# Finding a and b from one cold liquid–vapour state

A model hydrocarbon process gas is held as a liquid in equilibrium with its vapour, just above its triple point. Both fluid phases are assumed to obey the van der Waals equation

$$P=\frac{RT}{V-b}-\frac{a}{V^2},$$

where $V$ is the molar volume and $a,b>0$ are unknown. The readings below are made for this exercise and rounded as data are. Each has a standard uncertainty, and the three errors are taken as independent.

| Reading | Value | Standard uncertainty |
|---|---|---|
| Temperature $T$ | 90.0 K | 0.1 K |
| Vapour pressure $P$ | 294 Pa | 6 Pa |
| Liquid molar volume $V_l$ | 54.4 cm³/mol | 0.2 cm³/mol |

The task is to infer $a$ and $b$, with their uncertainties.

## Step 1: Turn equilibrium into equations

The phases share $T$, $P$ and the chemical potential $\mu=F+PV$, where $F$ is the molar Helmholtz energy.

**Predict:** what does equal $\mu$ say about the area under the isotherm?

Since $(\partial F/\partial V)_T=-P$, equal $\mu$ gives the Maxwell construction:

$$P(V_g-V_l)=\int_{V_l}^{V_g}P(V)\,dV=RT\ln\frac{V_g-b}{V_l-b}-a\left(\frac1{V_l}-\frac1{V_g}\right).$$

On the left, $P$ is the coexistence pressure. Define $y>0$ and $f>0$ by

$$V_g-b=\frac{b\,e^{y}}{f},\qquad V_l-b=\frac{b\,e^{-y}}{f}.$$

The logarithm is then $2y$. With $g=(f+e^y)(f+e^{-y})=1+2f\cosh y+f^2$, equating the pressures of the two phases gives

$$RT=\frac ab\,\frac{2f(f+\cosh y)}{g^2},\qquad P=\frac a{b^2}\,\frac{f^2(1-f^2)}{g^2}.$$

Insert these in the area condition and divide by the common factor $2af/(bg^2)$:

$$(1-f^2)\sinh y=2y(f+\cosh y)-g\sinh y.$$

The terms in $f^2$ cancel, which leaves a linear equation for $f$:

$$f=\frac{y\cosh y-\sinh y}{\sinh y\cosh y-y}.$$

One parameter, $y$, now describes the whole coexistence curve. It also fixes the latent heat. From $(\partial S/\partial V)_T=(\partial P/\partial T)_V=R/(V-b)$, the molar entropy rises by $2yR$ on evaporation, so $L=2yRT$.

## Step 2: Take the large-$y$ form

**Predict:** when $y$ is large, does $f\cosh y$ vanish along with $f$?

It does not. The leading form is $f\simeq2(y-1)e^{-y}$, so $f\cosh y\simeq y-1$, while $f^2$ carries a factor $e^{-2y}$ and drops out. Hence $g\simeq2y-1$. Write $u=2y-1$. Then

$$V_l\simeq b\,\frac{u}{u-1},\qquad RT\simeq\frac ab\,\frac{u-1}{u^2},\qquad P\simeq\frac a{b^2}\,\frac{(u-1)^2}{u^2}\,e^{-(u+1)}.$$

## Step 3: Isolate the hidden parameter

**Predict:** which combination of the three readings contains neither $a$ nor $b$?

It is the dimensionless ratio

$$p=\frac{PV_l}{RT}=u\,e^{-(u+1)}.$$

Once $u$ is known, the other two relations give

$$a=RT\,V_l\,u,\qquad b=V_l\left(1-\frac1u\right).$$

A positive $b$ requires $u>1$. On that side $u\,e^{-(u+1)}$ falls steadily from $e^{-2}$ towards zero, so each $p$ between these limits has one solution.

The readings give $p=$ 2.14 × 10⁻⁵. Rearrange the equation as $u=-1-\ln p+\ln u$ and iterate. Starting from $-1-\ln p=$ 9.753, the next value is 12.03, and the iteration converges to $u=$ 12.26. Thus $y=$ 6.630, and

- $a=$ 0.4991 J m³/mol²
- $b=$ 49.96 cm³/mol
- $L=(u+1)RT=$ 9.92 kJ/mol

## Step 4: Carry the errors through

**Predict:** will a one percent error in $P$ cause a one percent error in $a$?

Differentiate $\ln p=\ln u-u-1$:

$$du=-\frac{u}{u-1}\left(d\ln P+d\ln V_l-d\ln T\right).$$

Put this into the logarithmic differentials of $a$ and $b$:

$$d\ln a=\frac{u}{u-1}\,d\ln T+\frac{u-2}{u-1}\,d\ln V_l-\frac{1}{u-1}\,d\ln P,$$

$$d\ln b=\left[1-\frac1{(u-1)^2}\right]d\ln V_l+\frac{d\ln T-d\ln P}{(u-1)^2}.$$

A small relative error in $P$ therefore reaches $a$ divided by $u-1=$ 11.3, and reaches $b$ divided by the square of that number.

For independent errors, to first order, the squared contributions add. The contributions to the relative uncertainty of $a$ are:

| Source | Relative uncertainty of reading | Contribution to $a$ |
|---|---|---|
| $T$ | 0.11 % | 0.12 % |
| $V_l$ | 0.37 % | 0.33 % |
| $P$ | 2.0 % | 0.18 % |

The pressure has the largest relative uncertainty of the three readings, yet the volume contributes most to the uncertainty of $a$. The standard uncertainties are 0.0020 J m³/mol² for $a$ and 0.18 cm³/mol for $b$.

## Step 5: Use the parameters without losing their correlation

The van der Waals critical temperature is $T_c=8a/(27Rb)$, here 356.0 K.

**Predict:** may the relative uncertainties of $a$ and $b$ be added in quadrature to find that of $T_c$?

They may not, because both parameters inherit errors from the same readings. Subtract the differentials first:

$$d\ln T_c=d\ln a-d\ln b=d\ln T-\frac{u-2}{(u-1)^2}\left(d\ln P+d\ln V_l-d\ln T\right).$$

Now collect the coefficient of each reading and add the squares. The standard uncertainty of $T_c$ is 0.7 K. Quadrature of the separate uncertainties would have given 1.9 K. Most of the volume error cancels in the ratio $a/b$.

## Step 6: Check the large-$y$ form

**Predict:** how can the dropped terms be tested without new data?

Repeat the inversion with the full $f$. The relations of Step 1 give

$$\frac{PV_l}{RT}=\frac{(1-f^2)(f+e^{-y})}{2(f+\cosh y)},\qquad b=\frac{V_l\,f}{f+e^{-y}},\qquad a=\frac{RT\,b\,g^2}{2f(f+\cosh y)}.$$

Solving the first relation for $y$ and inserting it in the others gives $a=$ 0.4991 J m³/mol² and $b=$ 49.96 cm³/mol. Each differs from its large-$y$ value by less than a tenth of its standard uncertainty, so for these readings the data errors outweigh the error of the asymptote.

The large-$y$ value of $b$ is compared with the value from the full $f$ as the vapour pressure is varied, with $T=$ 90.0 K and $V_l=$ 54.4 cm³/mol held fixed. The two curves run together around the reading of 294 Pa and separate towards high pressure, where the large-$y$ form gives the smaller $b$.

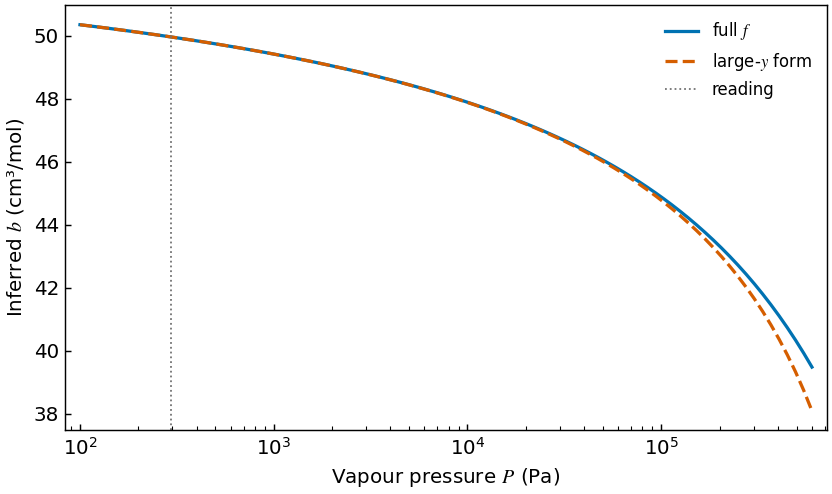

